# Time-of-flight kinematics and the conversion to $S(\mathbf Q,E)$: solution key

## Question (25 marks)

A pulse of neutrons, all with energy $E_i$ = 250 meV, reaches a small diamond crystal at time zero. A neutron scattered through the angle $\phi$ flies a distance $L$ to a small detector and arrives after the secondary flight time $t$. Arrivals are sorted into time bins of equal width $\Delta t$.

**(a)** Use the scattering cross-section and a change of variable from energy to time to derive four results (8 marks):

1. $\dfrac{\hbar^2Q^2}{2m}=2E_i-E-2\sqrt{E_i(E_i-E)}\,\cos\phi$
2. $\left|\dfrac{dE}{dt}\right|=\dfrac{mL^2}{t^3}$
3. $S(\mathbf Q,E)\propto t^4\times$ (counts per time bin)
4. $\delta E=\dfrac{2E_f\,\delta t}{t}\propto E_f^{3/2}$ for a timing error $\delta t$

**(b)** Derive the same results by counting neutrons in velocity space, starting from Fermi's golden rule. (8 marks)

**(c)** Evaluate the results for diamond and convert two bin readings. (6 marks)

**(d)** State what each derivation assumes. (3 marks)

## Conventions

The neutron has mass $m$, initial and final wavevectors $\mathbf k_i$ and $\mathbf k_f$, speeds $v_i$ and $v_f$, and energies $E_i$ and $E_f$. The transfers are
$$\mathbf Q=\mathbf k_i-\mathbf k_f,\qquad E=E_i-E_f,$$
so $E>0$ means that the crystal gains energy.

The crystal has $N$ atoms at positions $\mathbf R_j$, each with the same real scattering length $b$. Its states $\alpha$ have energies $\varepsilon_\alpha$ and occupation probabilities $p_\alpha$. The scattering function is
$$S(\mathbf Q,E)=\frac1N\sum_{\alpha,\beta}p_\alpha\Big|\langle\beta|\sum_j e^{i\mathbf Q\cdot\mathbf R_j}|\alpha\rangle\Big|^2\,\delta(E+\varepsilon_\alpha-\varepsilon_\beta).$$

During the run, $F$ neutrons per unit area strike the crystal. The detector covers the solid angle $\Delta\Omega$ and registers an arriving neutron with probability $\eta$, taken as independent of energy. Counts per unit flight time are $I(t)$. The bins are narrow enough for $I$ to be treated as constant within one, so a bin holds $n=I\,\Delta t$ counts.

## (a) First derivation: cross-section and change of variable

**Step 1. Energy from time (1 mark).** The scattered neutron flies freely, so $v_f=L/t$ and
$$E_f=\frac{mL^2}{2t^2},\qquad E=E_i-\frac{mL^2}{2t^2}.$$

**Step 2. Momentum transfer (2 marks).** Squaring $\mathbf Q=\mathbf k_i-\mathbf k_f$ gives
$$Q^2=k_i^2+k_f^2-2k_ik_f\cos\phi.$$
Multiply by $\hbar^2/2m$ and use $\hbar k=\sqrt{2m\,E_{\rm kin}}$ for each wavevector, where $E_{\rm kin}$ is the corresponding kinetic energy:
$$\frac{\hbar^2Q^2}{2m}=E_i+E_f-2\sqrt{E_iE_f}\,\cos\phi.$$
Substituting $E_f=E_i-E$ gives result 1.

**Step 3. Jacobian (1 mark).** With $E_i$ and $L$ fixed, differentiate the energy transfer of Step 1:
$$\frac{dE}{dt}=\frac{mL^2}{t^3}=\frac{2E_f}{t}.$$
This is result 2. The derivative is positive: a later arrival means a slower neutron and a larger energy transfer.

**Step 4. Counts (3 marks).** In the Born approximation the cross-section per unit solid angle and final energy is
$$\frac{d^2\sigma}{d\Omega\,dE_f}=Nb^2\,\frac{k_f}{k_i}\,S(\mathbf Q,E).$$
At fixed $E_i$, $|dE_f|=|dE|$. The detector direction does not depend on $t$, so the change from $(\Omega,E)$ to $(\Omega,t)$ has the Jacobian $|dE/dt|$. Hence
$$I(t)=F\eta\,\Delta\Omega\,Nb^2\,\frac{k_f}{k_i}\left|\frac{dE}{dt}\right|S(\mathbf Q,E).$$
The wavevector ratio is $k_f/k_i=L/(v_it)$. It supplies one inverse power of $t$, and the Jacobian supplies three:
$$I(t)=F\eta\,\Delta\Omega\,Nb^2\,\frac{mL^3}{v_i\,t^4}\,S(\mathbf Q,E).$$
Solving for the scattering function with $I=n/\Delta t$,
$$\boxed{S(\mathbf Q,E)=\frac{v_i\,t^4}{mL^3}\;\frac{n}{F\eta\,\Delta\Omega\,Nb^2\,\Delta t}}$$
For one detector and equal bins, every factor except $t^4$ and $n$ is constant. This is result 3. The values of $\mathbf Q$ and $E$ on the left belong to the same $t$.

**Step 5. Timing error (1 mark).** To first order, an error $\delta t$ in the secondary flight time gives
$$\delta E=\left|\frac{dE}{dt}\right|\delta t=\frac{2E_f\,\delta t}{t}.$$
Since $t=L\sqrt{m/2E_f}$,
$$\delta E=\frac{2\sqrt2}{L\sqrt m}\,E_f^{3/2}\,\delta t.$$
At fixed $L$ and $\delta t$ this scales as $E_f^{3/2}$, which is result 4.

## (b) Second derivation: golden rule and velocity space

This route uses neither the factor $k_f/k_i$ nor the Jacobian $dE/dt$ to find the power of $t$.

**Step 1. Momentum transfer by components (1 mark).** Put one axis along the incident beam and a second in the scattering plane. The transferred momentum has components
$$\hbar Q_\parallel=m\left(v_i-\frac Lt\cos\phi\right),\qquad \hbar Q_\perp=-m\,\frac Lt\sin\phi.$$
The sum of their squares, divided by $2m$, is
$$\frac{\hbar^2Q^2}{2m}=\frac{m}{2}v_i^2+\frac{m}{2}\frac{L^2}{t^2}-m v_i\frac Lt\cos\phi.$$
The first term is $E_i$ and the second is $E_i-E$. The product $mv_iL/t$ equals $2\sqrt{E_i(E_i-E)}$. Result 1 follows.

**Step 2. Rate into a volume of wavevector space (3 marks).** Let the neutron interact with the atoms through the Fermi pseudopotential
$$U(\mathbf r)=\frac{2\pi\hbar^2}{m}\,b\sum_j\delta(\mathbf r-\mathbf R_j).$$
For plane waves normalised in a box of volume $V$, its matrix element between neutron states is
$$\langle\mathbf k_f|U|\mathbf k_i\rangle=\frac1V\,\frac{2\pi\hbar^2}{m}\,b\sum_j e^{i\mathbf Q\cdot\mathbf R_j}.$$
The volume $d^3k_f$ contains $V\,d^3k_f/(2\pi)^3$ plane-wave states. Fermi's golden rule, averaged over initial and summed over final crystal states, gives the rate
$$dW=\frac{2\pi}{\hbar}\,\frac{1}{V^2}\left(\frac{2\pi\hbar^2}{m}\right)^2Nb^2\,S(\mathbf Q,E)\,\frac{V\,d^3k_f}{(2\pi)^3}.$$
One neutron in the box is an incident flux $v_i/V$. Divide the rate by this flux and write $d^3k_f=(m/\hbar)^3d^3v_f$. All factors of $V$, $\hbar$ and $\pi$ cancel:
$$d\sigma=\frac{m}{v_i}\,Nb^2\,S(\mathbf Q,E)\,d^3v_f.$$
At fixed $v_i$, the density of scattered neutrons in velocity space is therefore proportional to $S$, with no further dependence on $v_f$.

**Step 3. Velocity volume seen by one time bin (2 marks).** Now put the $z$ axis along the line from crystal to detector, with the detector surface in the plane $z=L$. A neutron that hits the point $(X,Y)$ at time $t$ had the velocity
$$\mathbf v_f=\left(\frac Xt,\ \frac Yt,\ \frac Lt\right).$$
The Jacobian determinant of this map is
$$\det\frac{\partial(v_x,v_y,v_z)}{\partial(X,Y,t)}=\det\begin{pmatrix}1/t&0&-X/t^2\\0&1/t&-Y/t^2\\0&0&-L/t^2\end{pmatrix}=-\frac{L}{t^4}.$$
A small detector centred on the axis has area $L^2\Delta\Omega$. In the interval $dt$ it therefore collects the velocity volume
$$d^3v_f=\frac{L^3\,\Delta\Omega}{t^4}\,dt.$$
Multiplying the cross-section of Step 2 by $F\eta$ gives
$$I(t)=F\eta\,\Delta\Omega\,Nb^2\,\frac{mL^3}{v_i\,t^4}\,S(\mathbf Q,E).$$
This is the count rate found in part (a), including its prefactor, and result 3 follows. Here $t^4$ has a geometrical meaning: each of the two transverse velocity widths shrinks as $1/t$, and the longitudinal width shrinks as $1/t^2$.

**Step 4. Energy change from a finite delay (2 marks).** Suppose that the recorded time is $t+\delta t$ instead of $t$. The inferred final energy falls, and the inferred transfer rises by
$$\delta E=\frac{mL^2}{2}\left[\frac1{t^2}-\frac1{(t+\delta t)^2}\right]=E_f\left[1-\left(1+\frac{\delta t}{t}\right)^{-2}\right].$$
Dividing by $\delta t$ and letting $\delta t\to0$ gives $2E_f/t=mL^2/t^3$, which is result 2. The first-order error is $2E_f\,\delta t/t$. At fixed $L$, $1/t\propto v_f\propto E_f^{1/2}$, so the error scales as $E_f^{3/2}$. This is result 4.

## (c) Evaluation for diamond

**Data (1 mark).** The compiled TO frequency of diamond is 1332 cm⁻¹ (arXiv:cond-mat/0412643). With $E=hc\tilde\nu$ this is an energy transfer of 165.1 meV. A second transfer of 80 meV and the elastic point $E=0$ are used for comparison.

The spectrometer is a model with an assumed flight path $L$ = 4 m, an assumed scattering angle $\phi$ = 30° and an assumed timing error $\delta t$ = 5 × 10⁻⁶ s.

**Table of results (3 marks).** The last column is $t^4$ divided by its value at the elastic point.

| $E$ (meV) | $E_f$ (meV) | $t$ (s) | $Q$ (Å⁻¹) | $\delta E$ (meV) | relative $t^4$ |
|---|---|---|---|---|---|
| 0 | 250 | 5.78 × 10⁻⁴ | 5.69 | 4.32 | 1 |
| 80 | 170 | 7.01 × 10⁻⁴ | 5.51 | 2.42 | 2.16 |
| 165 | 84.9 | 9.93 × 10⁻⁴ | 6.31 | 0.855 | 8.68 |

The timing contribution to the energy error is larger at the elastic point than at the TO transfer by the factor $(E_i/E_f)^{3/2}$ = 5.06. The finite-delay formula of part (b) gives 0.848 meV at the TO transfer, against the first-order value 0.855 meV.

**Path of the detector.** The momentum transfer changes along with $E$ at fixed angle. Completing the square,
$$Q^2=(k_f-k_i\cos\phi)^2+k_i^2\sin^2\phi.$$
For $0<\phi<\pi/2$ the smallest value is $Q=k_i\sin\phi$, reached at $k_f=k_i\cos\phi$, that is at $E=E_i\sin^2\phi$. For the model angle these are 5.49 Å⁻¹ and 62.5 meV. One detector's time spectrum is thus a cut along a curve in $(Q,E)$, not a cut at constant $Q$.

The plot below shows these paths for $E_i$ = 250 meV at the model angle $\phi$ = 30° and, for comparison, at 15° and 60°; the points mark the three transfers in the table. Along each curve $Q$ first falls and then rises with $E$, and the minimum moves to larger $E$ as the angle grows.

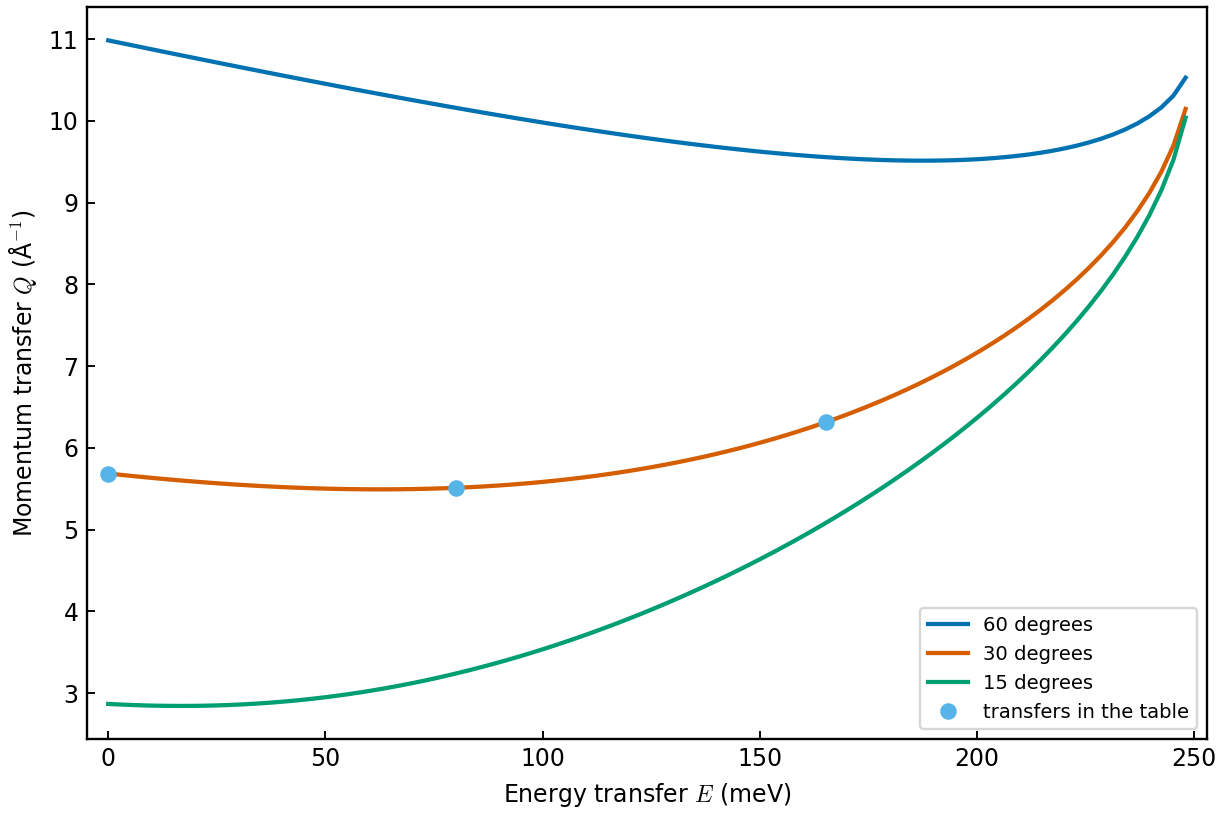

**Two readings (2 marks).** Suppose that the bin at 80 meV holds $n_1$ = 3000 counts and the bin at the TO transfer holds $n_2$ = 1200 counts, both free of background. These are made-up readings. The constants cancel in the ratio:
$$\frac{S_2}{S_1}=\frac{n_2}{n_1}\left(\frac{t_2}{t_1}\right)^4=\frac{n_2}{n_1}\left(\frac{E_{f1}}{E_{f2}}\right)^2.$$
The result is 1.61. The bin with fewer counts has the larger scattering function. The two values belong to different momentum transfers, as the table shows.

**Marking note on energy histograms.** If the counts have already been converted to counts per unit energy, $I_E=I/|dE/dt|$, the factor $t^3$ has been applied. The remaining step is $S\propto(k_i/k_f)\,I_E\propto t\,I_E$. A candidate who multiplies $I_E$ by $t^4$ has counted the Jacobian twice.

## (d) What each derivation assumes

**Both derivations (1 mark).**

- The neutrons are non-relativistic, share one energy $E_i$ and reach the crystal at time zero.
- Crystal and detector are small compared with $L$, and the scattered neutrons fly freely.
- Each detected neutron has scattered once, and attenuation in the crystal is left out.
- The detection probability $\eta$ is independent of energy. If it depends on $E_f$, the boxed formula still holds with $\eta(E_f)$, but the conversion factor is then $t^4/\eta(E_f)$.
- The bins have equal width and are narrow, and background has been removed.
- In the error formula, $\delta t$ affects the secondary flight time alone, while $E_i$ and $L$ are held fixed.

**First derivation (1 mark).** It takes the Born cross-section, with its factor $k_f/k_i$, as a known law. The power of $t$ then comes from that factor and from the one-variable Jacobian $dE/dt$ at fixed direction.

**Second derivation (1 mark).** It assumes the Fermi pseudopotential, plane-wave neutron states and first-order golden-rule transitions. The cross-section is derived from these premises. The power of $t$ then comes from the three-dimensional map between velocity and the place and time of arrival.